# Quadratic thermal conductivity of a glass with tunnelling two-level systems

## Result and premises

A glass whose phonons are scattered by resonant absorption and emission at tunnelling two-level systems has the thermal conductivity

$$\kappa=\frac{\rho k_B^3T^2}{6\pi\hbar^2}\sum_i\frac{v_i}{Pg_i^2}\equiv aT^2 . \tag{1}$$

Here $\rho$ is the mass density, $T$ the temperature and $v_i$ the speed of sound of branch $i$. The sum runs over one longitudinal branch ($l$) and two transverse branches ($t$). The following premises define the density $P$ and the couplings $g_i$, and they set the range of validity.

1. **Phonons.** The glass is an isotropic elastic continuum of volume $V$. Its phonons have the frequencies $\omega=v_iq$, where $q$ is the wave number, and frequency integrals extend to infinity. The phonons carry the whole heat current.

2. **Defects.** A two-level system, called a defect below, is a group of atoms that tunnels between two potential wells. The defects sit at fixed random positions and do not interact with each other. In the basis of the two well states, with Pauli matrices $\sigma_x$ and $\sigma_z$, a defect has the Hamiltonian
$$H=\tfrac12\left(\Delta\,\sigma_z+\Delta_0\,\sigma_x\right)+(\gamma:\varepsilon)\,\sigma_z . \tag{2}$$
The wells are labelled so that the asymmetry is $\Delta\ge0$, and the phases are chosen so that the tunnelling energy is $\Delta_0>0$. The strain $\varepsilon$ at the defect couples through a symmetric tensor $\gamma$, with $\gamma:\varepsilon=\sum_{jk}\gamma_{jk}\varepsilon_{jk}$. A strain therefore changes the asymmetry by $2\gamma:\varepsilon$.

3. **Distribution.** The number of defects per unit volume in $d\Delta\,d\Delta_0$ is $P\,d\Delta\,d\Delta_0/\Delta_0$. The constant $P$ has the dimension of an inverse energy times an inverse volume.

4. **Couplings.** The tensors $\gamma$ are distributed isotropically and independently of $\Delta$ and $\Delta_0$. For a phonon with direction $\hat{\mathbf q}$ and real unit polarisation vector $\mathbf e_i$, put $\gamma_{\mathbf qi}=\hat{\mathbf q}\cdot\gamma\cdot\mathbf e_i$. Then $g_i^2$ is the mean of $\gamma_{\mathbf qi}^2$ over the defects. By isotropy it is independent of direction and equal for the two transverse branches.

5. **Transitions.** Phonons and defects obey rate equations with the one-phonon rates of Fermi's golden rule. The damping is weak, $\omega\tau\gg1$, where $\tau$ is the phonon lifetime. The bulk glass has no other scattering process.

6. **Transport.** The state is steady, the medium is unbounded, and the heat current is taken to first order in the temperature gradient.

Throughout, $\omega_T=k_BT/\hbar$ is the thermal frequency and $x=\omega/\omega_T$ the reduced phonon frequency. Problems 1 to 5 prove Eq. (1). Problems 6 to 8 derive its consequences, and Problem 9 applies them to a model of fused silica at 0.5 K.

## Problem 1. Levels and transition element of one defect

Show that the unstrained defect has the levels $\pm E/2$, with $E=\sqrt{\Delta^2+\Delta_0^2}$, and that a strain connects the upper state $|+\rangle$ and the lower state $|-\rangle$ through

$$\langle+|H|-\rangle=-(\gamma:\varepsilon)\,\frac{\Delta_0}{E}. \tag{3}$$

**Solution.** Define the angle $\theta$ by $\Delta=E\cos\theta$ and $\Delta_0=E\sin\theta$, so that $0<\theta\le\pi/2$. The unstrained Hamiltonian is

$$H_0=\frac E2\begin{pmatrix}\cos\theta&\sin\theta\\ \sin\theta&-\cos\theta\end{pmatrix}.$$

Take the orthonormal vectors

$$|+\rangle=\begin{pmatrix}\cos(\theta/2)\\ \sin(\theta/2)\end{pmatrix},\qquad |-\rangle=\begin{pmatrix}-\sin(\theta/2)\\ \cos(\theta/2)\end{pmatrix}.$$

The addition theorems for the angle $\theta-\theta/2$ give $H_0|\pm\rangle=\pm(E/2)|\pm\rangle$. The matrix elements of $\sigma_z$ in this basis are

$$\langle\pm|\sigma_z|\pm\rangle=\pm\cos\theta,\qquad \langle+|\sigma_z|-\rangle=-2\sin\frac\theta2\cos\frac\theta2=-\sin\theta .$$

Multiplying the last element by $\gamma:\varepsilon$ gives Eq. (3). The diagonal elements shift the splitting by $2(\gamma:\varepsilon)\cos\theta$ and do not connect the two levels. A golden-rule rate contains the square of Eq. (3), so each defect enters it with the weight $\sin^2\theta=\Delta_0^2/E^2$. This weight is 1 for a symmetric defect and tends to zero when $\Delta_0/\Delta\to0$.

## Problem 2. The weighted density of defects

Show that the number of defects per unit volume and unit splitting, each counted with the weight $\sin^2\theta$, equals $P$ at every $E$.

**Solution.** The pair $(E,\theta)$ are polar coordinates in the plane of $\Delta$ and $\Delta_0$, so $d\Delta\,d\Delta_0=E\,dE\,d\theta$. The distribution of premise 3 becomes

$$\frac{P}{\Delta_0}\,d\Delta\,d\Delta_0=\frac{P}{\sin\theta}\,dE\,d\theta .$$

The splitting has dropped out of the density. The integral over the angle, with the weight included, is

$$\int_0^{\pi/2}\sin^2\theta\,\frac{P}{\sin\theta}\,d\theta=P\int_0^{\pi/2}\sin\theta\,d\theta=P . \tag{4}$$

Without the weight the integral diverges logarithmically at $\theta=0$. With it, the defects below a small angle $\theta_0$ contribute $P(1-\cos\theta_0)$, which vanishes as $\theta_0\to0$. Equation (4) therefore needs no lower cutoff on $\Delta_0$.

The value of $P$ depends on the convention $\Delta\ge0$. If the same defects are spread over both signs of $\Delta$, their density is $\tilde P=P/2$. If the coupling is defined as the whole change of the asymmetry per unit strain, it is $\tilde g_i=2g_i$. With both changes of convention, $Pg_i^2$ in Eq. (1) is to be replaced by $\tilde P\tilde g_i^2/2$.

## Problem 3. Lifetime and mean free path of a phonon

Let the defects be in equilibrium at the temperature $T$. Show that the occupation $n$ of a phonon mode relaxes to the Bose value $n_0=1/(e^x-1)$ at the rate

$$\frac1{\tau_i}=\frac{\pi Pg_i^2}{\rho v_i^2}\,\omega\,\tanh\frac x2 , \tag{5}$$

and that the mean free path $\ell_i=v_i\tau_i$ is

$$\ell_i=\frac{\Lambda_i}{x\tanh(x/2)},\qquad \Lambda_i=\frac{\rho v_i^3}{\pi Pg_i^2\,\omega_T}. \tag{6}$$

**Solution.** With annihilation operators $b_{\mathbf qi}$, the quantised displacement field of the continuum is

$$\mathbf u(\mathbf r)=\sum_{\mathbf q,i}\sqrt{\frac{\hbar}{2\rho V\omega}}\;\mathbf e_i\left(b_{\mathbf qi}\,e^{\mathrm i\mathbf q\cdot\mathbf r}+b_{\mathbf qi}^\dagger\,e^{-\mathrm i\mathbf q\cdot\mathbf r}\right).$$

The strain is $\varepsilon_{jk}=\tfrac12(\partial_ju_k+\partial_ku_j)$. Since $\gamma$ is symmetric,

$$\gamma:\varepsilon=\sum_{\mathbf q,i}\mathrm i\,q\,\gamma_{\mathbf qi}\sqrt{\frac{\hbar}{2\rho V\omega}}\left(b_{\mathbf qi}\,e^{\mathrm i\mathbf q\cdot\mathbf r}-b_{\mathbf qi}^\dagger\,e^{-\mathrm i\mathbf q\cdot\mathbf r}\right).$$

Insert this into Eq. (3) and use $q=\omega/v_i$. The squared matrix element is $M^2n$ for the absorption of a phonon and $M^2(n+1)$ for its emission, where

$$M^2=\frac{\hbar\omega}{2\rho Vv_i^2}\,\gamma_{\mathbf qi}^2\sin^2\theta .$$

By the golden rule, a defect in its lower state absorbs at the rate $Wn$, and a defect in its upper state emits at the rate $W(n+1)$, with

$$W=\frac{2\pi}{\hbar}M^2\,\delta(E-\hbar\omega)=\frac{\pi\omega\,\gamma_{\mathbf qi}^2\sin^2\theta}{\rho Vv_i^2}\,\delta(E-\hbar\omega). \tag{7}$$

If $f$ is the probability that a defect is in its upper state, the occupation of the mode changes as

$$\frac{dn}{dt}=\sum_{\text{defects}}W\left[f(n+1)-(1-f)n\right]. \tag{8}$$

The delta function selects the defects with $E=\hbar\omega$. In equilibrium these have $f=f_0=1/(e^x+1)$, so that

$$1-2f_0=\tanh\frac x2,\qquad \frac{f_0}{1-2f_0}=\frac1{e^x-1}=n_0 .$$

The bracket in Eq. (8) is then $f_0-(1-2f_0)n=-(n-n_0)\tanh(x/2)$. The hyperbolic tangent is the excess of lower-state over upper-state defects, and it expresses absorption minus stimulated emission.

It remains to sum $W$ over the defects. By premise 4, $\gamma_{\mathbf qi}^2$ can be replaced by its mean $g_i^2$. By Eq. (4), the sum with the weight $\sin^2\theta$ becomes $VP\int dE$. Hence

$$\sum_{\text{defects}}W=\frac{\pi Pg_i^2\,\omega}{\rho v_i^2},$$

and Eq. (8) reads $dn/dt=-(n-n_0)/\tau_i$ with the rate (5). Putting $\omega=x\omega_T$ gives Eq. (6).

For $x\gg1$ the mean free path tends to $\Lambda_i/x$, which varies as $1/\omega$ and is independent of temperature. For $x\ll1$ it tends to $2\Lambda_i/x^2$, which varies as $T/\omega^2$. In terms of the dimensionless coupling strength

$$\alpha_i=\frac{Pg_i^2}{\rho v_i^2}, \tag{9}$$

Eq. (5) gives $\omega\tau_i>1/(\pi\alpha_i)$ at every frequency. The weak damping of premise 5 is thus ensured by $\pi\alpha_i\ll1$.

## Problem 4. The heat current

Show that in a small temperature gradient the defects stay in local equilibrium to first order, and that the conductivity is

$$\kappa=\frac13\sum_i\int_0^\infty\frac{\omega^2}{2\pi^2v_i^3}\,c(x)\,v_i\,\ell_i\,d\omega,\qquad c(x)=\frac{k_Bx^2}{4\sinh^2(x/2)}. \tag{10}$$

**Solution.** Start from the trial state in which each defect has the occupation $f_0$ of the local temperature. Problem 3 then supplies the collision term, and the steady Boltzmann equation for a mode is

$$v_i\,\hat{\mathbf q}\cdot\nabla n=-\frac{n-n_0}{\tau_i}.$$

To first order in the gradient, $n$ on the left is replaced by $n_0$. The deviation $\delta n=n-n_0$ is

$$\delta n=-\ell_i\,\frac{\partial n_0}{\partial T}\,\hat{\mathbf q}\cdot\nabla T . \tag{11}$$

The trial state must also solve the rate equation of each defect,

$$\frac{df}{dt}=\sum_{\text{modes}}W\left[(1-f)n-f(n+1)\right].$$

For $f=f_0$ and $n=n_0+\delta n$, the equilibrium terms cancel and the right side is $(1-2f_0)\sum W\,\delta n$. Reversing $\mathbf q$ changes at most the sign of $\gamma_{\mathbf qi}$, so $W$ in Eq. (7) is even in $\mathbf q$. The deviation (11) is odd in $\mathbf q$. The modes $\mathbf q$ and $-\mathbf q$ cancel in pairs, and $df/dt=0$. The trial state therefore solves both equations to first order, and the lifetime (5) is also the relaxation time of the heat current.

The heat flux is

$$\mathbf j=\sum_i\int\frac{d^3q}{(2\pi)^3}\,\hbar\omega\,v_i\,\hat{\mathbf q}\;\delta n ,$$

because the isotropic part $n_0$ carries no current. The mean of $\hat q_j\hat q_k$ over directions is $\delta_{jk}/3$. The number of modes of one branch per unit volume in $d\omega$ is $\omega^2d\omega/(2\pi^2v_i^3)$. The heat capacity of one mode is

$$\hbar\omega\,\frac{\partial n_0}{\partial T}=\frac{k_Bx^2e^x}{(e^x-1)^2}=c(x).$$

Inserting Eq. (11) and these three results gives $\mathbf j=-\kappa\nabla T$, with $\kappa$ as in Eq. (10).

## Problem 5. The quadratic law

(a) Show that branch $i$ contributes

$$\kappa_i=\frac{k_B\,\omega_T^3\Lambda_i}{6\pi^2v_i^2}\int_0^\infty w(x)\,dx,\qquad w(x)=\frac{x^3\cosh(x/2)}{4\sinh^3(x/2)}, \tag{12}$$

that the integral equals $\pi^2$, and that Eq. (1) follows.

(b) Show that a weighted density proportional to $E^\mu$, with $\mu<1$, in place of the constant of Eq. (4) gives $\kappa\propto T^{2-\mu}$.

**Solution.** (a) Substitute $\omega=x\omega_T$ and the mean free path (6) into Eq. (10). The constants collect into the prefactor of Eq. (12), and the factors that depend on $x$ are

$$x^2\cdot\frac{x^2}{4\sinh^2(x/2)}\cdot\frac1{x\tanh(x/2)}=w(x).$$

For $x>0$, differentiate the geometric series $1/(e^x-1)=\sum_{m\ge1}e^{-mx}$ once and then again, changing the sign each time:

$$\frac1{4\sinh^2(x/2)}=\sum_{m=1}^\infty m\,e^{-mx},\qquad \frac{\cosh(x/2)}{4\sinh^3(x/2)}=\sum_{m=1}^\infty m^2e^{-mx}. \tag{13}$$

All terms are positive, so the second series can be integrated term by term. With $\int_0^\infty x^3e^{-mx}dx=6/m^4$,

$$\int_0^\infty w\,dx=6\sum_{m=1}^\infty\frac1{m^2}=\pi^2 .$$

Inserting $\Lambda_i$ from Eq. (6) and $\omega_T=k_BT/\hbar$ gives

$$\kappa_i=\frac{k_B\,\omega_T^3}{6v_i^2}\cdot\frac{\rho v_i^3}{\pi Pg_i^2\,\omega_T}=\frac{\rho k_B^3T^2}{6\pi\hbar^2}\,\frac{v_i}{Pg_i^2}.$$

The sum over the three branches is Eq. (1). With the coupling strengths (9), its coefficient is

$$a=\frac{k_B^3}{6\pi\hbar^2}\left(\frac1{\alpha_lv_l}+\frac2{\alpha_tv_t}\right). \tag{14}$$

The defects enter through the products $Pg_i^2$, so the conductivity does not determine their density and their couplings separately.

(b) The delta function in Eq. (7) evaluates the weighted density at $E=xk_BT$. The mean free path thus acquires a factor proportional to $(xT)^{-\mu}$, and the integral in Eq. (12) becomes $\int_0^\infty x^{-\mu}w\,dx$. The function $w$ tends to 2 as $x\to0$ and decays as $x^3e^{-x}$ at large $x$. The integral therefore converges for $\mu<1$, and it is independent of $T$. This leaves $\kappa\propto T^{2-\mu}$. Among these power laws, the exponent 2 belongs to the constant density.

## Problem 6. Which phonons carry the heat

(a) Show that the phonons with reduced frequency below $X$ carry the fraction

$$F(X)=1-\frac1{\pi^2}\left[\frac{X^3}{4\sinh^2(X/2)}+\frac{3X^2}{e^X-1}-6X\ln\left(1-e^{-X}\right)+6\,\mathrm{Li}_2\left(e^{-X}\right)\right] \tag{15}$$

of the heat current, where $\mathrm{Li}_2(z)=\sum_{m\ge1}z^m/m^2$.

(b) Show that $\kappa_i=\tfrac13C_iv_i\bar\ell_i$, where $C_i$ is the phonon heat capacity of the branch per unit volume and

$$\bar\ell_i=\frac{15}{4\pi^2}\,\Lambda_i . \tag{16}$$

**Solution.** (a) The spectral weight $w$ is the same for all branches, so $1-F(X)=\pi^{-2}\int_X^\infty w\,dx$. Three integrations by parts of each term of the second series (13) give

$$\int_X^\infty m^2x^3e^{-mx}\,dx=e^{-mX}\left(mX^3+3X^2+\frac{6X}{m}+\frac6{m^2}\right).$$

Summed over $m$, the four terms give in turn the first series (13), the geometric series, the logarithmic series and the dilogarithm. This is Eq. (15).

The numerical solution of $F=1/2$ is the median $x_{1/2}=$ 2.53. Phonons with $\hbar\omega<k_BT$ carry 20.2 % of the heat, and those with $\hbar\omega>10\,k_BT$ carry 0.63 %. These fractions are independent of the temperature and of the parameters of the glass.

(b) Define $\bar\ell_i$ as the mean of $\ell_i$ weighted with the spectral heat capacity $\omega^2c(x)/(2\pi^2v_i^3)$. Equation (10) then gives $\kappa_i=\tfrac13C_iv_i\bar\ell_i$. By the first series (13),

$$\int_0^\infty\frac{x^4\,dx}{4\sinh^2(x/2)}=24\sum_{m=1}^\infty\frac1{m^4}=\frac{4\pi^4}{15},\qquad C_i=\frac{2\pi^2}{15}\,\frac{k_B\,\omega_T^3}{v_i^3}.$$

The same integral with the extra factor $\ell_i$ is $\Lambda_i\int_0^\infty w\,dx=\pi^2\Lambda_i$. The ratio of the two integrals is Eq. (16). The quadratic law is thus the product of a phonon heat capacity proportional to $T^3$ and an averaged mean free path proportional to $1/T$.

## Problem 7. A finite scattering length

As a model of a finite sample, add an elastic process that randomises the direction of a phonon within its branch at the rate $v_i/D$, where the length $D$ is independent of frequency. With $\eta_i=\Lambda_i/D$, show that $\kappa_i$ is multiplied by

$$S(\eta_i)=\frac1{\pi^2}\int_0^\infty w(x)\,\frac{x\tanh(x/2)}{x\tanh(x/2)+\eta_i}\,dx , \tag{17}$$

and that to leading order for $\eta\to0$

$$1-S(\eta)\simeq\frac{\sqrt{2\eta}}{\pi}. \tag{18}$$

**Solution.** The deviation $\delta n$ is odd in $\mathbf q$ and has zero mean over directions, so the added process relaxes it at the rate $v_i/D$. The two rates add, and the mean free path becomes

$$\left(\frac1{\ell_i}+\frac1D\right)^{-1}=\frac{\Lambda_i}{x\tanh(x/2)+\eta_i}.$$

Using this in Eq. (10) gives Eq. (17). Subtraction from $1=\pi^{-2}\int_0^\infty w\,dx$ gives

$$1-S(\eta)=\frac1{\pi^2}\int_0^\infty\frac{w(x)\,dx}{1+x\tanh(x/2)/\eta}.$$

The range $x>1$ contributes less than $\eta/\tanh(1/2)$, which is of first order in $\eta$. In the range $x\le1$ put $x=\sqrt{2\eta}\,y$. At fixed $y$ the integrand tends to $2/(1+y^2)$ as $\eta\to0$. In this range $w$ is bounded and $\tanh(x/2)\ge x\tanh(1/2)$, so the integrand stays below a constant times $1/[1+2y^2\tanh(1/2)]$. Dominated convergence then gives

$$1-S(\eta)\simeq\frac{\sqrt{2\eta}}{\pi^2}\int_0^\infty\frac{2\,dy}{1+y^2}=\frac{\sqrt{2\eta}}{\pi}.$$

The square root comes from the phonons with $x\lesssim\sqrt{2\eta}$. Their bulk mean free path exceeds $D$, while their spectral weight $w$ stays finite at zero frequency. Since $\Lambda_i\propto1/T$, the relative reduction of the conductivity falls as $(DT)^{-1/2}$ in this limit.

## Problem 8. Steady conduction through a plate

A laterally unbounded plate of thickness $L$ has the local conductivity $aT^2$. The glass at the face $z=0$ is held at $T_0$, and a uniform heat flux $j>0$ enters through the face $z=L$. Show that the glass at the heated face has the temperature

$$T_h=T_0\left(1+\frac{3\,\delta T}{T_0}\right)^{1/3},\qquad \delta T=\frac{jL}{aT_0^2}, \tag{19}$$

and that the rise $T_h-T_0$ is smaller than $\delta T$, the rise for a constant conductivity $aT_0^2$.

**Solution.** In the steady state the same flux crosses every plane, in the direction of decreasing $z$. Fourier's law gives

$$j=aT^2\frac{dT}{dz}=\frac a3\,\frac{d(T^3)}{dz}.$$

The cube of the temperature is therefore linear in position, $T^3=T_0^3+3jz/a$. Setting $z=L$ gives Eq. (19).

For $s=\delta T/T_0>0$ one has $1+3s<(1+s)^3$, and hence $T_h<T_0+\delta T$. For $s\to0$ the rise tends to $\delta T$. For $s\gg1$ the heated face approaches $(3jL/a)^{1/3}$, which is independent of $T_0$.

## Problem 9. A model of fused silica at 0.5 K

Represent fused silica by a model glass with the following assumed parameters. All results below are those of this model.

| Assumed parameter | Value |
|---|---|
| Mass density $\rho$ | 2200 kg/m³ |
| Longitudinal sound speed $v_l$ | 6000 m/s |
| Transverse sound speed $v_t$ | 3800 m/s |
| Longitudinal coupling $g_l$ | 1.5 eV |
| Transverse coupling $g_t$ | 1.0 eV |
| Defect density $P$ | 5 × 10⁴⁴ J⁻¹ m⁻³ |

(a) Find the conductivity at $T=$ 0.5 K and check the condition of weak damping.

(b) Find the median frequency of the heat-carrying phonons and their mean free paths.

(c) A plate of this glass, of thickness $L=$ 5 mm, separates a layer of chips from a cold stage. Its cold face is at $T_0=$ 0.5 K. Using the bulk law, find the temperature of the heated face for the fluxes 0.1 W/m² and 1 W/m².

(d) Find the conductivity at 0.5 K when the scattering length of Problem 7 is assumed to equal the plate thickness.

**Solution.** (a) The thermal frequency is $\omega_T=$ 6.55 × 10¹⁰ s⁻¹. Equations (9), (6) and (1) give the following values.

| Quantity | Longitudinal branch | Each transverse branch |
|---|---|---|
| $\alpha_i$ | 3.65 × 10⁻⁴ | 4.04 × 10⁻⁴ |
| Lower bound $1/(\pi\alpha_i)$ on $\omega\tau_i$ | 873 | 788 |
| $\Lambda_i$ in µm | 80.0 | 45.7 |
| $\kappa_i$ in W/(m K) | 0.00143 | 0.00204 |

Both lower bounds on $\omega\tau_i$ are much larger than 1, so the model meets the condition of weak damping. The coefficient (14) is $a=$ 0.0221 W/(m K³), and the conductivity is

$\kappa=\kappa_l+2\kappa_t=$ **0.00552 W/(m K)**.

The two transverse branches together carry 74 % of the heat.

(b) The median frequency is $x_{1/2}\,\omega_T/(2\pi)=$ 26.3 GHz. The wavelength at this frequency is $2\pi v_i/(x_{1/2}\omega_T)$, and the mean free paths follow from Eqs. (6) and (16).

| Quantity | Longitudinal branch | Each transverse branch |
|---|---|---|
| Wavelength at the median, in nm | 228 | 144 |
| $\ell_i$ at the median, in µm | 37.1 | 21.2 |
| Averaged path $\bar\ell_i$, in µm | 30.4 | 17.4 |

(c) For small fluxes the thermal resistance of a unit area of the plate is $L/\kappa=$ 0.905 m² K/W. Equation (19) gives the temperatures at finite flux.

| Flux $j$ in W/m² | $\delta T$ in K | $T_h$ in K | Rise $T_h-T_0$ in K |
|---|---|---|---|
| 0.1 | 0.0905 | 0.578 | 0.0778 |
| 1 | 0.905 | 0.930 | 0.430 |

The second flux is 10 times the first but produces 5.5 times the rise, because the warmer part of the plate conducts better.

(d) With $D=L$, the ratios $\Lambda_i/D$ are $\eta_l=$ 0.0160 and $\eta_t=$ 0.00915. Numerical integration of Eq. (17) gives $S(\eta_l)=$ 0.943 and $S(\eta_t)=$ 0.957. The conductivity becomes

$\kappa_lS(\eta_l)+2\kappa_tS(\eta_t)=$ 0.00526 W/(m K).

This is 4.7 % below the bulk value; the leading-order formula (18) gives 4.7 %. At 0.5 K the model plate, with this scattering length, thus keeps 95 % of the conductivity given by the quadratic law (1).

Which phonons account for the loss? The figure shows the integrand of Eq. (17), including the factor $1/\pi^2$, for a transverse branch at 0.5 K, in the bulk and for $D=$ 5 mm, 0.5 mm and 0.05 mm; the area under each complete curve is $S(\eta_t)$, which is 1 in the bulk. For $D=L$ the loss is a narrow notch at $x\lesssim\sqrt{2\eta_t}=$ 0.14, far below the median $x_{1/2}=$ 2.53, while shorter scattering lengths widen the notch until it reaches the phonons that carry most of the heat.

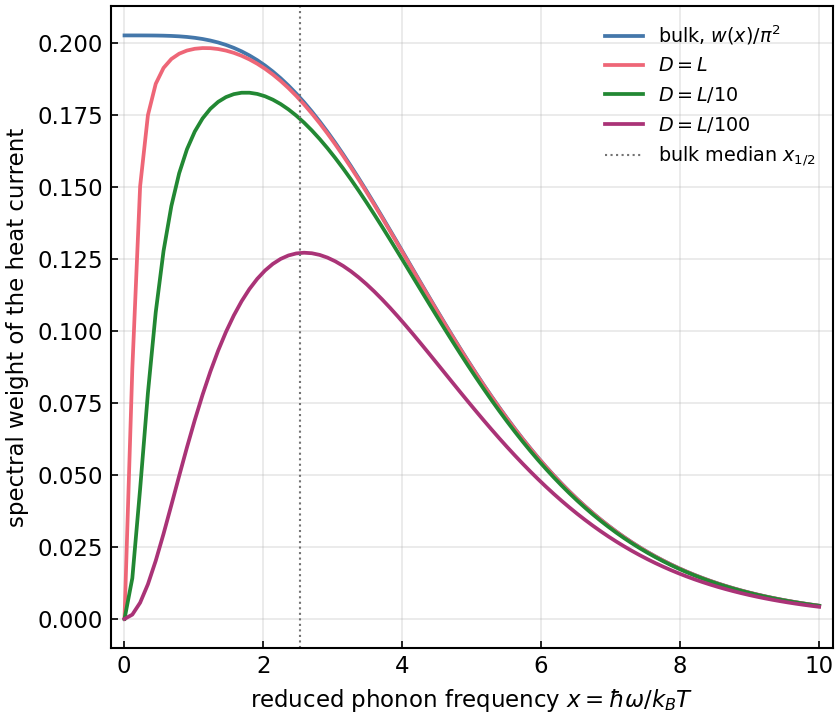

